# Tilted washboard: plasma frequency and barrier of a current-biased Josephson junction

A current-biased junction behaves like a damped particle in a tilted cosine potential. The problems below derive the particle's small-oscillation frequency, its damping and the barrier that holds it. The last one applies them to a model of a $\mathrm{YBa_2Cu_3O_7}$ bicrystal grain-boundary junction at 77 K.

**Premises and conventions**

- The junction is a lumped element with a single phase difference $\varphi$, which is not reduced modulo $2\pi$.
- The supercurrent is $I_c\sin\varphi$. A constant resistance $R$ and a constant capacitance $C$ lie in parallel with it.
- $e>0$ is the elementary charge, and the voltage is $V=(\hbar/2e)\,\dot\varphi$.
- $i=I/I_c$ is the reduced bias, with $0\le i<1$ unless another range is stated. $E_J=\hbar I_c/2e$ is the Josephson energy.
- $\arcsin$ and $\arccos$ are principal values. The abbreviation $s=\sqrt{1-i^2}$ is used throughout.

Without noise, current conservation reads

$$I=I_c\sin\varphi+\frac{V}{R}+C\frac{dV}{dt}.$$

## Problem 1: From circuit to particle

Rewrite current conservation as the motion of a particle with coordinate $\varphi$. Find its mass, its potential and the rate at which it loses energy.

### Solution

Insert $V=(\hbar/2e)\dot\varphi$ and multiply the whole equation by $\hbar/2e$:

$$M\ddot\varphi+\frac{M}{RC}\dot\varphi=-\frac{dU}{d\varphi},\qquad M=\left(\frac{\hbar}{2e}\right)^2C,$$

$$U(\varphi)=-E_J(\cos\varphi+i\varphi).$$

The derivative $U'=E_J(\sin\varphi-i)$ confirms the sign of both terms in $U$.

The kinetic energy is $\tfrac12M\dot\varphi^2=\tfrac12CV^2$, the charging energy of the capacitor. For the total energy,

$$\frac{d}{dt}\left(\tfrac12M\dot\varphi^2+U\right)=\dot\varphi\,(M\ddot\varphi+U')=-\frac{M}{RC}\dot\varphi^2=-\frac{V^2}{R}.$$

The loss is the Joule heat in the resistor.

The potential drops by the same amount in every period:

$$U(\varphi)-U(\varphi+2\pi)=2\pi iE_J=\frac{h}{2e}I.$$

This is the work that the current source does while the phase advances by $2\pi$.

## Problem 2: Rest positions and plasma frequency

Find the minima and maxima of $U$. Then find the angular frequency $\omega_p(i)$ of small oscillations about a minimum for $R\to\infty$.

### Solution

Rest requires $\sin\varphi=i$. In one period this gives two points,

$$\varphi_m=\arcsin i,\qquad \varphi_t=\pi-\arcsin i.$$

The curvature is $U''=E_J\cos\varphi$. It equals $+E_Js$ at $\varphi_m$, a minimum, and $-E_Js$ at $\varphi_t$, a maximum. Their distance is

$$\varphi_t-\varphi_m=\pi-2\arcsin i=2\arccos i,$$

which shrinks to zero as $i\to1$. For $i>1$ the slope $U'$ is negative everywhere, so no rest position remains.

For $R\to\infty$ the linearised motion about $\varphi_m$ is harmonic, with $\omega_p^2=U''(\varphi_m)/M$:

$$\omega_p^2=\frac{\hbar I_c}{2e}\,\frac{4e^2}{\hbar^2C}\,s=\frac{2eI_c}{\hbar C}\sqrt{1-i^2}.$$

Therefore

$$\boxed{\omega_p(i)=\omega_{p0}\,(1-i^2)^{1/4},\qquad \omega_{p0}=\sqrt{\frac{2eI_c}{\hbar C}}}$$

The circuit gives the same answer. For small changes the supercurrent obeys $dI_s/dt=I_c\cos\varphi_m\,(2e/\hbar)V$. It acts as an inductance $L=\hbar/(2eI_cs)$, and $1/\sqrt{LC}=\omega_p(i)$.

The fourth root makes the frequency fall late. It reaches half of $\omega_{p0}$ at $1-i^2=1/16$, which is $i=\sqrt{15}/4$, or 0.968.

## Problem 3: What the resistor does

Restore a finite $R$. Find the quality factor at bias $i$, the condition for ringing in the well, and the growth rate of a small displacement from the barrier top.

### Solution

Let $\delta$ be a small displacement from $\varphi_m$. Then

$$\ddot\delta+\frac{\dot\delta}{RC}+\omega_p^2\delta=0.$$

Define the quality factor by $Q(i)=\omega_p(i)RC$. With the damping parameter $\beta_c$ this becomes

$$Q(i)=\sqrt{\beta_c}\,(1-i^2)^{1/4},\qquad \beta_c=\frac{2eI_cR^2C}{\hbar}=Q(0)^2.$$

The equality $\beta_c=Q^2$ thus refers to zero bias. At finite bias, $Q(i)^2=\beta_c\sqrt{1-i^2}$.

The trial solution $\delta\propto e^{\lambda t}$ gives

$$\lambda=-\frac{1}{2RC}\left[1\pm\sqrt{1-4Q(i)^2}\right].$$

The phase rings if the root is imaginary, that is, if $\beta_c\sqrt{1-i^2}>1/4$. Two cases follow:

- For $\beta_c\le1/4$ it rings at no bias.
- For $\beta_c>1/4$ it rings below $i_d=\sqrt{1-1/(16\beta_c^2)}$ and relaxes without oscillation from $i_d$ upwards.

At the barrier top the curvature has the opposite sign, so $\lambda^2+\lambda/(RC)-\omega_p^2=0$. The positive root is the growth rate

$$\lambda_t=\frac{1}{2RC}\left[\sqrt{1+4Q(i)^2}-1\right].$$

For $Q\to0$ the growth rate and the slower relaxation rate in the well both approach $Q^2/(RC)=(2eI_cR/\hbar)\sqrt{1-i^2}$. The capacitance has dropped out of this limit.

## Problem 4: The barrier

Find the energy $\Delta U(i)$ that the phase needs to leave a well in the downhill direction. Find its slope with respect to the bias, and the barrier in the uphill direction.

### Solution

The cosines at the two rest positions are $\cos\varphi_m=s$ and $\cos\varphi_t=-s$. Hence

$$U(\varphi_t)-U(\varphi_m)=E_J\left[2s-i(\varphi_t-\varphi_m)\right].$$

With the distance from Problem 2,

$$\boxed{\Delta U(i)=2E_J\left[\sqrt{1-i^2}-i\arccos i\right]}$$

Differentiate term by term at fixed $I_c$:

$$\frac{d\Delta U}{di}=2E_J\left[-\frac{i}{s}-\arccos i+\frac{i}{s}\right]=-2E_J\arccos i.$$

The slope is negative for all $i<1$. The barrier therefore falls steadily from $2E_J$ at zero bias to zero at $i=1$.

How does the tilt remove the barrier? The figure shows $U/E_J$ around one well and its downhill top at the fixed biases $i=0$, $i=$ 0.5 and $i=1$. With growing bias the minimum and the top move towards each other and their height difference shrinks, until at $i=1$ they merge into a single level point at $\varphi=\pi/2$.

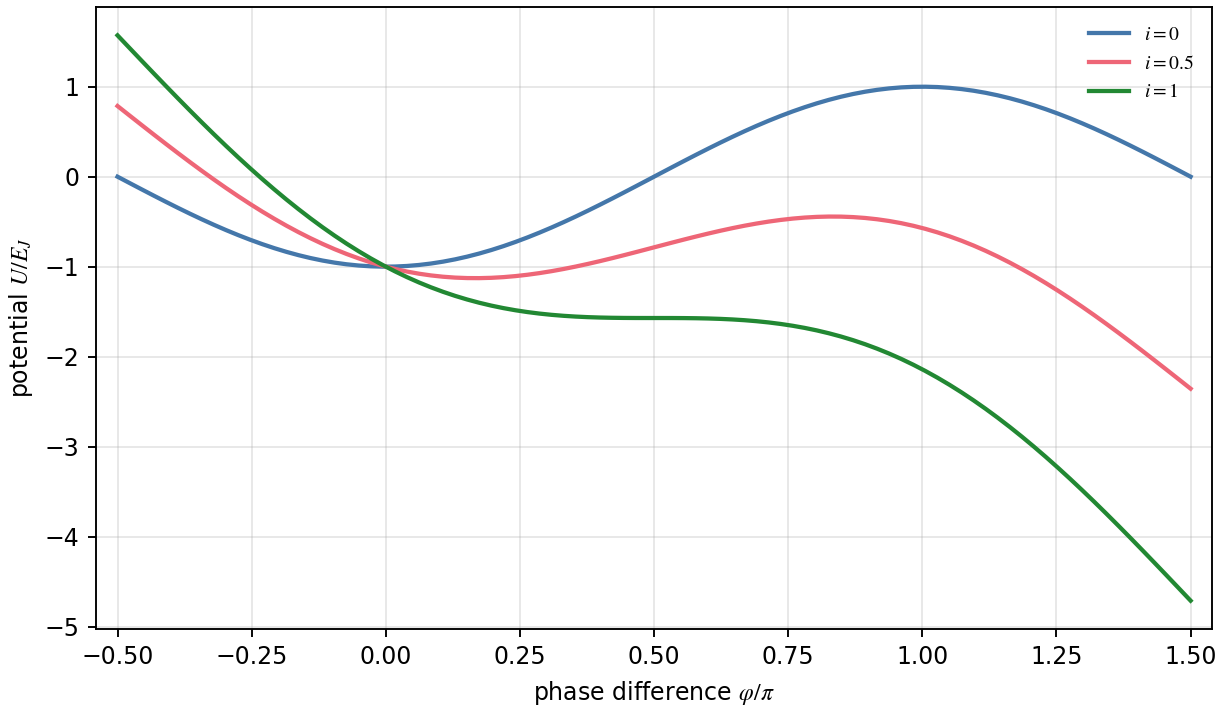

In the uphill direction the nearest top lies at $\varphi_t-2\pi$. By Problem 1 it is higher than the downhill top by $2\pi iE_J$, so the uphill barrier is $\Delta U+2\pi iE_J$.

## Problem 5: Close to the critical current

Let $\varepsilon=1-i$. Find the leading form of $\Delta U$ for $\varepsilon\to0$ and its first correction. Bound the error of the leading form over the whole range $0\le i<1$.

### Solution

The barrier vanishes at $i=1$, so its slope can be integrated from there:

$$\Delta U=2E_J\int_0^{\varepsilon}\arccos(1-u)\,du.$$

Set $\theta=\arccos(1-u)$. Then $u=1-\cos\theta=2\sin^2(\theta/2)$, and

$$\theta=2\arcsin\sqrt{u/2}=\sqrt{2u}\left(1+\frac{u}{12}+\dots\right).$$

The two terms integrate to $\tfrac{2\sqrt2}{3}\varepsilon^{3/2}$ and $\tfrac{\sqrt2}{30}\varepsilon^{5/2}$. This gives

$$\boxed{\Delta U=\frac{4\sqrt2}{3}E_J(1-i)^{3/2}\left[1+\frac{1-i}{20}+\dots\right]}$$

All coefficients in the series of $\arcsin$ are positive. The bracket therefore grows with $\varepsilon$, from 1 at $\varepsilon\to0$ to its largest value at $\varepsilon=1$. There the barrier is $2E_J$, so the bracket equals $3/(2\sqrt2)$. The leading form thus lies below the full barrier, by at most 5.72 percent of the latter.

In the same limit $\omega_p\to\omega_{p0}(2\varepsilon)^{1/4}$. Eliminating $\varepsilon$ links the two results:

$$\Delta U\to\frac23E_J\left(\frac{\omega_p}{\omega_{p0}}\right)^6.$$

## Problem 6: Where does an escaped phase stop?

Let $\beta_c<1/4$. The phase starts at rest at a barrier top and receives an infinitesimal push downhill. Show that, without noise, it comes to rest in the next well.

### Solution

Use the reduced time $\tau=(2eI_cR/\hbar)t$. Current conservation divided by $I_c$ becomes

$$\beta_c\frac{d^2\varphi}{d\tau^2}+\frac{d\varphi}{d\tau}=f(\varphi),\qquad f=i-\sin\varphi.$$

Treat the speed $v=d\varphi/d\tau$ as a function of $\varphi$, so that $\beta_cv\,v'=f-v$. Between the top $\varphi_t$ and the next minimum $\varphi_m+2\pi$ the force $f$ is positive. The speed cannot fall to zero there, because at $v=0$ the acceleration would be positive.

Now compare $v$ with the trial speed $w=2f$.

1. **Near the top**, $f\approx s(\varphi-\varphi_t)$ and $v\approx m(\varphi-\varphi_t)$, with $m>0$ and $\beta_cm^2+m=s$. Hence $m<s$, and $v$ starts below $w$.
2. **At a first contact** $v=w$, the curve $v$ would have to arrive from below, so $v'\ge w'$. The equation of motion gives $\beta_cvv'=f-2f=-f$. The trial speed gives $\beta_cww'=-4\beta_cf\cos\varphi>-f$, because $4\beta_c<1$. Hence $w'>v'$, a contradiction.

So $0<v<2f$ holds on the whole stretch. At $\varphi_m+2\pi$ the force vanishes and the speed with it. The phase approaches the next minimum without overshoot.

The proof uses $|i|<1$ but not the sign of $i$. The reflection $\varphi\to-\varphi$, $i\to-i$ therefore extends it to a phase that has crossed an uphill top and descends on the far side.

From one well to the next the phase changes by $2\pi$, and the voltage pulse has the area $\int V\,dt=h/2e$.

## Problem 7: Thermal escape and mean voltage

The resistor is at temperature $T$ and supplies classical white Johnson–Nyquist noise. Find the downhill escape rate $\Gamma$ and the mean voltage for $\beta_c<1/4$ and $\Delta U\gg k_BT$.

### Solution

Kramers' rate theorem applies under three conditions: the noise matches the friction, the barrier is high compared with $k_BT$, and the damping keeps the population of the well thermal up to the top. The rate is then

$$\Gamma=\frac{\lambda_t}{\omega_t}\,\frac{\omega_m}{2\pi}\,e^{-\Delta U/k_BT}.$$

Here $\omega_m$ and $\omega_t$ follow from the magnitudes of the curvature at the minimum and at the top. By Problem 2 both equal $\omega_p(i)$, so they cancel:

$$\Gamma=\frac{\lambda_t}{2\pi}\,e^{-\Delta U/k_BT}.$$

Uphill escape has the same prefactor and a barrier higher by $2\pi iE_J=hI/2e$. Take successive escapes as independent, each ending in the neighbouring well as in Problem 6. Each then contributes a pulse of area $\pm h/2e$, and

$$\langle V\rangle=\frac{h}{2e}\,\Gamma\left[1-\exp\left(-\frac{hI}{2e\,k_BT}\right)\right].$$

The bracket vanishes at $I=0$, as thermal equilibrium requires.

## Problem 8: A model grain-boundary junction at 77 K

Model a $\mathrm{YBa_2Cu_3O_7}$ bicrystal junction at 77 K by the circuit above. Its parameters are assumed: a noise-free critical current $I_c$ of 100 µA, a resistance $R$ of 2 Ω and a capacitance $C$ of 20 fF. All results below belong to this model.

1. Classify the damping.
2. Tabulate the plasma frequency and the barrier against bias.
3. Find the bias at which the barrier equals $k_BT$.
4. Find the thermal escape rate and the mean voltage at $i=$ 0.5 and $i=$ 0.7.

### Solution

**Damping.** The parameter $\beta_c$ is 0.0243, which gives $Q(0)=$ 0.156. Since $\beta_c<1/4$, the phase does not ring at any bias (Problem 3), and Problem 6 applies. At $i=$ 0.7 the slower relaxation time in the well is

$$\frac{2RC}{1-\sqrt{1-4Q(i)^2}},$$

which is 2.26 ps. In this junction $\omega_p$ measures the curvature of the well and is not the frequency of an oscillation.

**Frequency and barrier.** The energy scales are $E_J=$ 205 meV and $k_BT=$ 6.64 meV, with the ratio $E_J/k_BT=$ 31.0. The boxed formulas of Problems 2 and 4 give:

| $i$ | $\omega_p$ (10¹² rad/s) | $Q(i)$ | $\Delta U$ (meV) | $\Delta U/k_BT$ |
|---|---|---|---|---|
| 0 | 3.90 | 0.156 | 411 | 61.9 |
| 0.5 | 3.63 | 0.145 | 141 | 21.2 |
| 0.7 | 3.29 | 0.132 | 64.6 | 9.74 |
| 0.9 | 2.57 | 0.103 | 12.3 | 1.86 |

**Barrier equal to $k_BT$.** Solving $\Delta U(i)=k_BT$ numerically with the full barrier gives $i=$ 0.9337. The leading form of Problem 5 can be solved by hand,

$$i\approx1-\left(\frac{3k_BT}{4\sqrt2\,E_J}\right)^{2/3},$$

and gives 0.9335.

**Escape and voltage.** At $i=$ 0.5 and $i=$ 0.7 the barrier exceeds $5k_BT$, and the rate formula is used there. At $i=$ 0.9 it is below $2k_BT$, so the high-barrier premise of Problem 7 is not met.

| $i$ | $\lambda_t$ (s⁻¹) | $\Gamma$ (s⁻¹) | $\langle V\rangle$ (V) |
|---|---|---|---|
| 0.5 | 5.16 × 10¹¹ | 50.9 | 1.05 × 10⁻¹³ |
| 0.7 | 4.27 × 10¹¹ | 3.99 × 10⁶ | 8.24 × 10⁻⁹ |

Between the two biases the prefactor falls, because the top becomes flatter. The mean voltage nevertheless rises by a factor of 7.83 × 10⁴, and the barrier in the exponent causes this rise.

The slope from Problem 4 shows how sharply the exponent responds. To first order in the current step, the factor $e^{-\Delta U/k_BT}$ grows by a factor $\mathrm e=\exp(1)$ when the current rises by

$$\delta I=\frac{I_ck_BT}{2E_J\arccos i}=\frac{e\,k_BT}{\hbar\arccos i},$$

where $e$ in the last expression is the elementary charge. At $i=$ 0.7 this step is 2.03 µA. At fixed reduced bias it depends on the temperature but not on $I_c$, $R$ or $C$.